\section*{The model and the claim}

\textbf{Lecturer.} Two plane, perfectly conducting electrodes stand at $z=\pm(d+s)$. A uniform plasma slab fills $|z|<d$, and two equal sheaths of fixed thickness $s<d$, treated as vacuum, separate it from the electrodes. The ions are at rest. The electrons, of density $n$, mass $m$ and charge $-e$, are cold and collisionless and respond linearly, and there is no static magnetic field. We use SI units and seek transverse magnetic waves that run along the gap as $\exp(ikx-i\omega t)$, do not depend on $y$, and have the components $E_x$, $E_z$ and $H_y\equiv H$. Define
\begin{equation}\label{defs}
k_0=\frac{\omega}{c},\qquad \omega_p^2=\frac{ne^2}{\varepsilon_0m},\qquad \delta=\frac{c}{\omega_p},\qquad D=\frac{d}{\delta}.
\end{equation}
The length $\delta$ is the collisionless skin depth. The structure is unchanged by $z\to-z$, so its modes can be sorted by parity. The symmetric mode, with wavenumber $k_s$, has $E_z$ and $H$ even in $z$ and $E_x$ odd. The antisymmetric mode, with wavenumber $k_a$, has $E_z$ and $H$ odd and $E_x$ even.

\textbf{Student.} Then I expect two different wavenumbers, each depending on $d$, $s$ and $\delta$. What ties them together?

\textbf{Lecturer.} Suppose that the slab is dense, the waves are long compared with the skin depth and the sheaths are thin, in the sense that for both modes
\begin{equation}\label{small}
k_0^2\delta^2=\frac{\omega^2}{\omega_p^2}\ll1,\qquad k^2\delta^2\ll1,\qquad (k^2-k_0^2)s^2\ll1.
\end{equation}
To leading order in these three quantities I claim
\begin{equation}\label{product}
(k_s^2-k_0^2)(k_a^2-k_0^2)=k_0^4\,\frac{\delta^2}{s^2}
\end{equation}
and
\begin{equation}\label{ratio}
\frac{k_a^2-k_0^2}{k_s^2-k_0^2}=\coth^2\frac{d}{\delta}.
\end{equation}

\textbf{Student.} The slab thickness is missing from the product, and the sheath thickness from the ratio. I want to see them drop out, by two arguments of which neither uses the other.

\section*{First derivation: matching the fields}

\textbf{Lecturer.} The electron equation of motion, $-i\omega m\mathbf v=-e\mathbf E$, gives the slab the relative permittivity
\begin{equation}\label{eps}
\varepsilon_p=1-\frac{\omega_p^2}{\omega^2}=1-\frac{1}{k_0^2\delta^2}.
\end{equation}
In a uniform layer of relative permittivity $\varepsilon$, the Amp\`ere--Maxwell law $\nabla\times\mathbf H=-i\omega\varepsilon_0\varepsilon\mathbf E$ gives
\begin{equation}\label{fields}
E_x=\frac{H'}{i\omega\varepsilon_0\varepsilon},\qquad E_z=-\frac{kH}{\omega\varepsilon_0\varepsilon},
\end{equation}
where a prime means $d/dz$. Faraday's law, $E_x'-ikE_z=i\omega\mu_0H$, then becomes $H''=(k^2-k_0^2\varepsilon)H$. Thus $H''=q^2H$ in the sheaths and $H''=p^2H$ in the slab, with
\begin{equation}\label{qp}
q^2=k^2-k_0^2,\qquad p^2=q^2+\frac{1}{\delta^2}.
\end{equation}
The tangential electric field vanishes on the electrode, so $H'=0$ there, and in the upper sheath $H$ is proportional to $\cosh[q(d+s-z)]$. In the slab $H$ is proportional to $\cosh pz$ for the symmetric mode and to $\sinh pz$ for the antisymmetric mode.

\textbf{Student.} That leaves two unknown amplitudes for each mode, and the slab edge carries a surface charge. Which quantities may you match?

\textbf{Lecturer.} The tangential ones, $H$ and $E_x$. The surface charge makes $E_z$ jump, but in the linear model the edge carries no sheet current. Hence $H'/(\varepsilon H)$ is continuous at $z=d$, and the amplitudes cancel from it. On the sheath side it equals $-q\tanh qs$. On the plasma side it equals $(p/\varepsilon_p)\,T(pd)$, where $T$ stands for $\tanh$ in the symmetric mode and for $\coth$ in the antisymmetric mode. Parity takes care of the lower edge. With \eqref{eps} the dispersion relation is
\begin{equation}\label{full}
q\tanh qs=\frac{k_0^2\delta^2}{1-k_0^2\delta^2}\;p\,T(pd).
\end{equation}

\textbf{Student.} A transcendental equation can have many roots. Why may you speak of the symmetric mode and the antisymmetric mode?

\textbf{Lecturer.} I mean the waves with real $q>0$, which are slower than light. Write \eqref{full} as $G(q)=1/|\varepsilon_p|$ with $G=q\tanh(qs)/[p\,T(pd)]$, and let $g(u)=u/\sinh u$. Then
\begin{equation}\label{slope}
\frac{d\ln G}{d\ln q}=1+g(2qs)-\frac{q^2}{p^2}\,\bigl[1\pm g(2pd)\bigr].
\end{equation}
Here and below the upper sign belongs to the symmetric mode. The function $g$ decreases from 1 toward 0, and we have $q<p$ and $s<d$, so the right side is positive. Therefore $G$ rises monotonically from 0 at $q=0$ toward 1 at large $q$. For $\varepsilon_p<-1$, which a dense slab satisfies, there is one such root for each parity.

Now apply \eqref{small}. The thin sheath gives $q\tanh qs\simeq q^2s$, the high density gives $1-k_0^2\delta^2\simeq1$, and $q\delta<k\delta\ll1$ gives $p\simeq1/\delta$. Equation \eqref{full} reduces to
\begin{equation}\label{modes}
k_s^2-k_0^2=k_0^2\,\frac{\delta}{s}\tanh D,\qquad k_a^2-k_0^2=k_0^2\,\frac{\delta}{s}\coth D.
\end{equation}
Multiplying the two gives \eqref{product}, because $\tanh D\coth D=1$. Dividing the second by the first gives \eqref{ratio}.

\textbf{Student.} You kept $q^2$ on the left and dropped it on the right. Worse, you dropped it inside $T(pd)$, where it is multiplied by $d$, and I may make $d$ as large as I like.

\textbf{Lecturer.} On the left $q^2$ is the leading term, whereas on the right it is added to $1/\delta^2$. To bound its effect, carry the expansion one order further. We have $\tanh qs\simeq qs(1-q^2s^2/3)$ and $p\delta\simeq1+q^2\delta^2/2$. The logarithmic derivative of $T$ at $D$ is $\pm2/\sinh2D$, and its argument shifts by $Dq^2\delta^2/2$. Each right side in \eqref{modes} is therefore multiplied by $1+\eta$, where to first order
\begin{equation}\label{eta}
\eta=k_0^2\delta^2+\frac{q^2s^2}{3}+q^2\delta^2\left(\frac12\pm\frac{D}{\sinh2D}\right),
\end{equation}
with $q^2$ taken from \eqref{modes}. Since $0<D/\sinh2D<1/2$, the bracket lies between 0 and 1 for every slab thickness. The relative correction is $\eta_s+\eta_a$ for the product and $\eta_a-\eta_s$ for the ratio.

\section*{Second derivation: a line loaded by a ladder}

\textbf{Student.} There the product appeared after you had solved for both modes. Can you obtain it without finding either?

\textbf{Lecturer.} Yes, by treating the gap as a circuit. Let $K(z)$ be the current per unit width that flows along $x$ below the height $z$, the lower electrode included. The field vanishes inside the electrodes, so Amp\`ere's law gives $H=-K$. I make three circuit approximations. In the slab I omit the displacement current, and I omit the vertical electric field from Faraday's law. In the sheath I omit the horizontal displacement current, so that $K$ is constant across it and the upper electrode carries $-K(d)$.

Describe everything below the height $z$ by an inductance per square, $\Lambda(z)$, defined by
\begin{equation}\label{Lambda}
E_x(z)=-i\omega\Lambda(z)K(z).
\end{equation}
Let $V=sE_z$ be the voltage across the upper sheath, whose capacitance per unit area is $C=\varepsilon_0/s$. The electrode holds the charge $-CV$ per unit area. Charge conservation on the electrode, and Faraday's law for a loop that spans the sheath and closes along the electrode and the slab edge, give
\begin{equation}\label{line}
\frac{dK}{dx}=i\omega CV,\qquad \frac{dV}{dx}=i\omega\,[\mu_0s+\Lambda(d)]\,K,
\end{equation}
with $K$ taken at $z=d$. The term $\mu_0s$ is the magnetic flux in the sheath, and the term $\Lambda(d)$ is the voltage drop along the slab edge. These are transmission-line equations, with $k^2=\omega^2C[\mu_0s+\Lambda(d)]$, or
\begin{equation}\label{load}
k^2-k_0^2=k_0^2\,\frac{\Lambda(d)}{\mu_0s}.
\end{equation}

\textbf{Student.} So subtracting $k_0^2$ removes the inductance of the sheath itself. But the whole problem now sits in $\Lambda$, and you have not computed it.

\textbf{Lecturer.} Build the slab outward from the midplane, one layer of thickness $dz$ at a time. Newton's law gives $E_x=-i\omega(m/ne^2)J_x$ for the current density $J_x$, and $m/ne^2=\mu_0\delta^2$. The new layer feels the same $E_x$ as the surface beneath it and adds $J_x\,dz$ to the current, so it is an inductance $\mu_0\delta^2/dz$ in parallel. It also holds magnetic flux, which changes $E_x$ by $-i\omega\mu_0K\,dz$, so it adds an inductance $\mu_0\,dz$ in series. One rung of this ladder gives
\begin{equation}\label{rung}
\Lambda(z+dz)=\mu_0\,dz+\left[\frac{1}{\Lambda(z)}+\frac{dz}{\mu_0\delta^2}\right]^{-1}.
\end{equation}
With $w=\Lambda/(\mu_0\delta)$ and $\xi=z/\delta$, the limit $dz\to0$ is the Riccati equation
\begin{equation}\label{riccati}
\frac{dw}{d\xi}=1-w^2.
\end{equation}

\textbf{Student.} That is one equation for both modes. Where has the parity gone?

\textbf{Lecturer.} Into the starting value. In the symmetric mode $E_x$ vanishes on the midplane, so the ladder starts from a short circuit, $w_s(0)=0$. In the antisymmetric mode $K$ vanishes there, so it starts from an open circuit, $1/w_a(0)=0$. Now find the equation obeyed by the reciprocal $v=1/w$:
\begin{equation}\label{dual}
\frac{dv}{d\xi}=-\frac{1-w^2}{w^2}=1-v^2.
\end{equation}
It is \eqref{riccati} again. The functions $w_s$ and $1/w_a$ obey the same equation and both start from zero. The right side is a polynomial, so the Picard--Lindel\"of uniqueness theorem makes them the same function. Hence $w_sw_a=1$ at every height, or
\begin{equation}\label{recip}
\Lambda_s(d)\,\Lambda_a(d)=\mu_0^2\delta^2.
\end{equation}
Write \eqref{load} once for each mode and multiply. The result is \eqref{product}, and neither inductance has been computed. The thickness $d$ drops out because \eqref{recip} holds wherever the ladder stops.

\textbf{Student.} The ratio does depend on $d$, so that argument cannot deliver it.

\textbf{Lecturer.} It takes one integration. By \eqref{load} the ratio is $w_a/w_s=1/w_s^2$, and the sheath cancels because both modes see the same capacitance. Separating the variables in \eqref{riccati} gives
\begin{equation}\label{quadrature}
D=\int_0^{w_s}\frac{dw}{1-w^2}=\operatorname{artanh}w_s.
\end{equation}
So $w_s=\tanh D$ at the slab edge, and \eqref{ratio} follows.

\section*{What each route assumes}

\textbf{Student.} Both routes start from the same model, so their agreement tests the algebra and leaves the model untested. Which premises do they share, and where do they differ?

\textbf{Lecturer.} They share the linear response of cold, collisionless electrons, the fixed ions, the perfect conductors and the two equal vacuum sheaths of fixed thickness. Equality of the sheaths supplies the mirror symmetry, which selects $\cosh$ and $\sinh$ in the first route and the short and open circuits in the second.

The first route keeps all of Maxwell's equations up to \eqref{full}. It needs a uniform slab from the start, in order to write the solutions as hyperbolic functions. It uses \eqref{small} at the end, and for that reason it supplies the correction \eqref{eta}. The second route makes its three omissions at the start, and they have to be checked against its own solution.

\textbf{Student.} Then check them. I saw no $k\delta\ll1$ anywhere in your circuit.

\textbf{Lecturer.} First, the displacement current in the slab has the magnitude $\omega\varepsilon_0|E|$ and the electron current has $|E|/(\omega\mu_0\delta^2)$. Their ratio is $k_0^2\delta^2$.

Second, the vertical current in the slab is $J_z=ikH=-ikK$, and driving it takes the field $E_z=-\omega\mu_0\delta^2kK$. Restoring this field in Faraday's law gives
\begin{equation}\label{restored}
E_x'=-i\omega\mu_0\,(1+k^2\delta^2)\,K.
\end{equation}
So the omitted term is $k^2\delta^2$ times the one kept. This is where your condition enters: with that term the series inductance depends on $k$, and the two modes no longer share one ladder.

Third, $E_x$ falls linearly across the sheath from $-i\omega\Lambda K$ to zero. The horizontal displacement current there has the magnitude $\omega^2\varepsilon_0\Lambda s|K|/2$, which by \eqref{load} is the fraction $(k^2-k_0^2)s^2/2$ of $|K|$. The three omissions thus require the three conditions \eqref{small}.

\textbf{Student.} Does a dense slab not guarantee $k\delta\ll1$ by itself?

\textbf{Lecturer.} No. Since $\coth D>\tanh D$, the antisymmetric mode has the larger wavenumber, and the condition to be met is
\begin{equation}\label{strict}
k_a^2\delta^2=k_0^2\delta^2\left(1+\frac{\delta}{s}\coth D\right)\ll1.
\end{equation}
At fixed density this fails if the sheath is made thin enough, so it needs a separate check.

\textbf{Student.} The ladder was built layer by layer. Does the second route need a uniform slab at all?

\textbf{Lecturer.} It needs one for \eqref{dual}, but \eqref{load} and \eqref{rung} hold for a local skin depth $\delta(z)$ that is even in $z$ and meets \eqref{small} throughout. Put $\ell=\Lambda/\mu_0$, so that $\ell'=1-\ell^2/\delta^2(z)$. The product $P=\ell_s\ell_a$ obeys
\begin{equation}\label{profile}
P'=(\ell_s+\ell_a)\left[1-\frac{P}{\delta^2(z)}\right].
\end{equation}
Near the midplane $\ell_s\simeq z$ and $\ell_a\simeq\delta^2(0)/z$, so $P$ starts at $\delta^2(0)$. Both $\ell_s$ and $\ell_a$ are positive, so $P$ rises when it is below the local $\delta^2$ and falls when it is above. Equation \eqref{product} then holds with $\delta^2$ replaced by $P(d)$, which lies between the least and the greatest value of $\delta^2(z)$ in the slab.

\section*{Two wavelengths in a hydrogen discharge}

\textbf{Student.} Return to the uniform slab. If both modes are present at once, how do I get two wavelengths, and what do they tell me?

\textbf{Lecturer.} By parity, the sum of $E_z$ on the two electrodes at the same $x$ picks out the symmetric mode, and the difference picks out the antisymmetric mode. With $\lambda=2\pi/k$ and $\lambda_0=2\pi/k_0$, form $A=(\lambda_0/\lambda)^2-1$ for each. Equations \eqref{product} and \eqref{ratio} become
\begin{equation}\label{invert}
\frac{\delta}{s}=\sqrt{A_sA_a},\qquad D=\operatorname{artanh}\sqrt{\frac{A_s}{A_a}}.
\end{equation}
If the electrode spacing $L=2(d+s)$ is known, then $\delta=L/[2(D+s/\delta)]$, and $s$ and $n=m/(\mu_0e^2\delta^2)$ follow.

The slab half-thickness $D$ is varied in the figure, which shows $A_s$ and $A_a$ from \eqref{modes} at the fixed values $\delta/s=16.8$ and $k_0^2\delta^2=8.2 \times 10^{-4}$ of the model discharge that I take next. On the logarithmic axis the two branches are mirror images about $\delta/s$, and their separation, which measures $D$, closes as the slab thickens. The geometric mean $\sqrt{A_sA_a}$, computed from the roots of the full relation \eqref{full}, stays close to $\delta/s$ throughout.

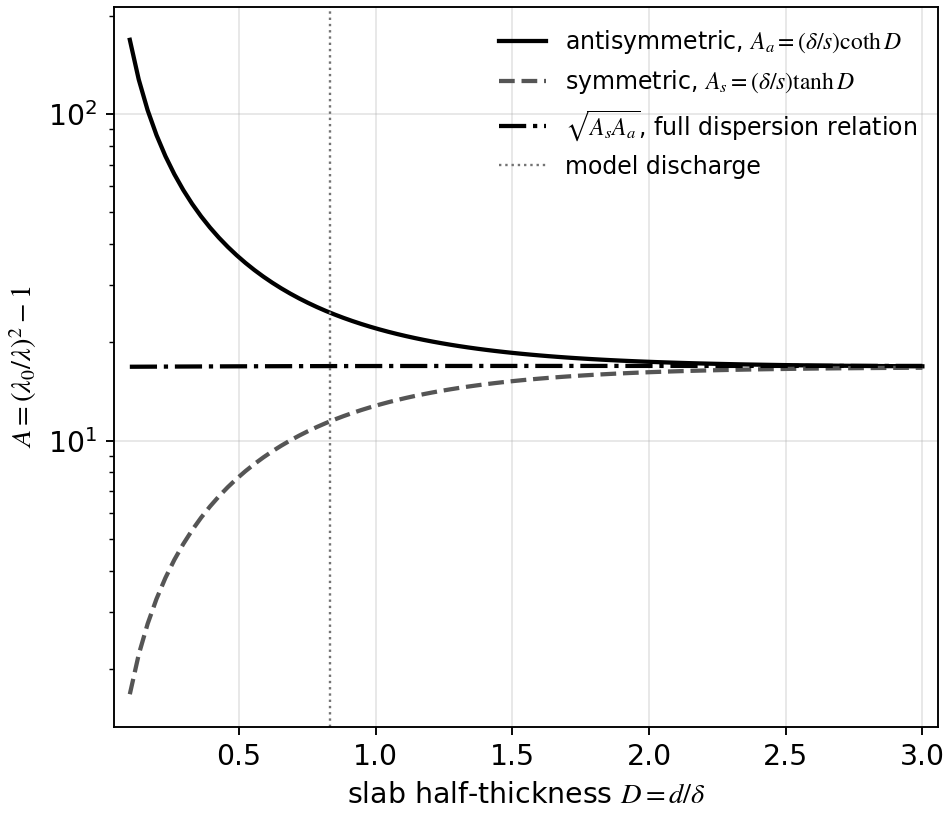

Take a model hydrogen discharge at $81.36$ MHz and $5$ Pa with $L=30$ mm. Assume an electron density $n=1.0 \times 10^{17}$ m$^{-3}$ and sheaths with $s=1$ mm; the results belong to this model. Then $\lambda_0=3.685$ m, $\delta=16.8$ mm, $\delta/s=16.80$ and $D=0.8331$. The three quantities in \eqref{small}, taken for the antisymmetric mode, are $8.2 \times 10^{-4}$, $0.021$ and $7.2 \times 10^{-5}$. The table compares the leading order with the roots of \eqref{full}.

\begin{center}
\begin{tabular}{lcc}
 & symmetric & antisymmetric\\ \hline
$A$ from \eqref{modes} & $11.46$ & $24.64$\\
$A$ from \eqref{full} & $11.56$ & $24.74$\\
relative excess (\%) & $0.867$ & $0.437$\\
$\eta$ from \eqref{eta} (\%) & $0.861$ & $0.435$\\
$\lambda$ from \eqref{full} (m) & $1.040$ & $0.7262$
\end{tabular}
\end{center}

Treat the wavelengths in the last row as readings. Equation \eqref{invert} returns $\delta/s=16.91$ and $D=0.8358$, and from these $s=0.991$ mm and $n=1.005 \times 10^{17}$ m$^{-3}$.

\textbf{Student.} Those readings are free of error. In a thick slab the two wavelengths merge, and I doubt that you can still extract $D$.

\textbf{Lecturer.} Differentiate \eqref{invert}, using $\Delta\ln A=-2(1+1/A)\,\Delta\lambda/\lambda$. If each wavelength has a relative error of at most $r$, then to first order
\begin{equation}\label{errors}
|\Delta\ln(\delta/s)|\le Br,\qquad |\Delta D|\le\frac{Br}{2}\sinh2D,\qquad B=2+\frac1{A_s}+\frac1{A_a}.
\end{equation}
The bound on $D$ grows exponentially with the slab thickness, as you suspected, while the bound on $\delta/s$ stays finite. For an assumed $r=1$\,\% our model gives bounds of $2.1$\,\% on $\delta/s$ and $3.3$\,\% on $D$.

\textbf{Student.} You have not used the pressure. What do collisions with the gas do to the relation?

\textbf{Lecturer.} Add a friction force $-m\nu\mathbf v$ with a constant collision frequency $\nu$. It replaces $m$ by $m(1+i\nu/\omega)$ in the equation of motion. The electrons enter both routes through $\delta^2$, so \eqref{product} and \eqref{ratio} hold for the complex wavenumbers after the replacement
\begin{equation}\label{coll}
\delta^2\to\delta^2\,(1+i\nu/\omega),
\end{equation}
provided that the three quantities in \eqref{small}, taken with the new $\delta^2$ and the complex wavenumbers, are still small in modulus.
Each wavenumber in \eqref{modes} is an analytic function of $\delta^2$ and is real for positive $\delta^2$. Its term of first order in $\nu/\omega$ is therefore imaginary and damps the wave, and the wavelength $2\pi/\operatorname{Re}k$ first changes at second order.

Assume a gas temperature $T_g=500$ K and a momentum-transfer rate coefficient $\kappa=1.0 \times 10^{-13}$ m$^3$\,s$^{-1}$. For an ideal gas at the pressure $p_g=5$ Pa we have $\nu=\kappa p_g/(k_BT_g)$, so $\nu/\omega=0.14$. The conditions \eqref{small} are then met in modulus for both modes, and \eqref{modes} and \eqref{coll} give $\operatorname{Im}k/\operatorname{Re}k=0.011$ for the symmetric mode and $0.056$ for the antisymmetric mode. Inserting the wavelengths of these damped waves into the collisionless formulas \eqref{invert} changes the inferred $\delta/s$ by $0.31$\,\% and the inferred $D$ by $-0.05$\,\%. In this model both changes are smaller than the bounds that the assumed wavelength error sets.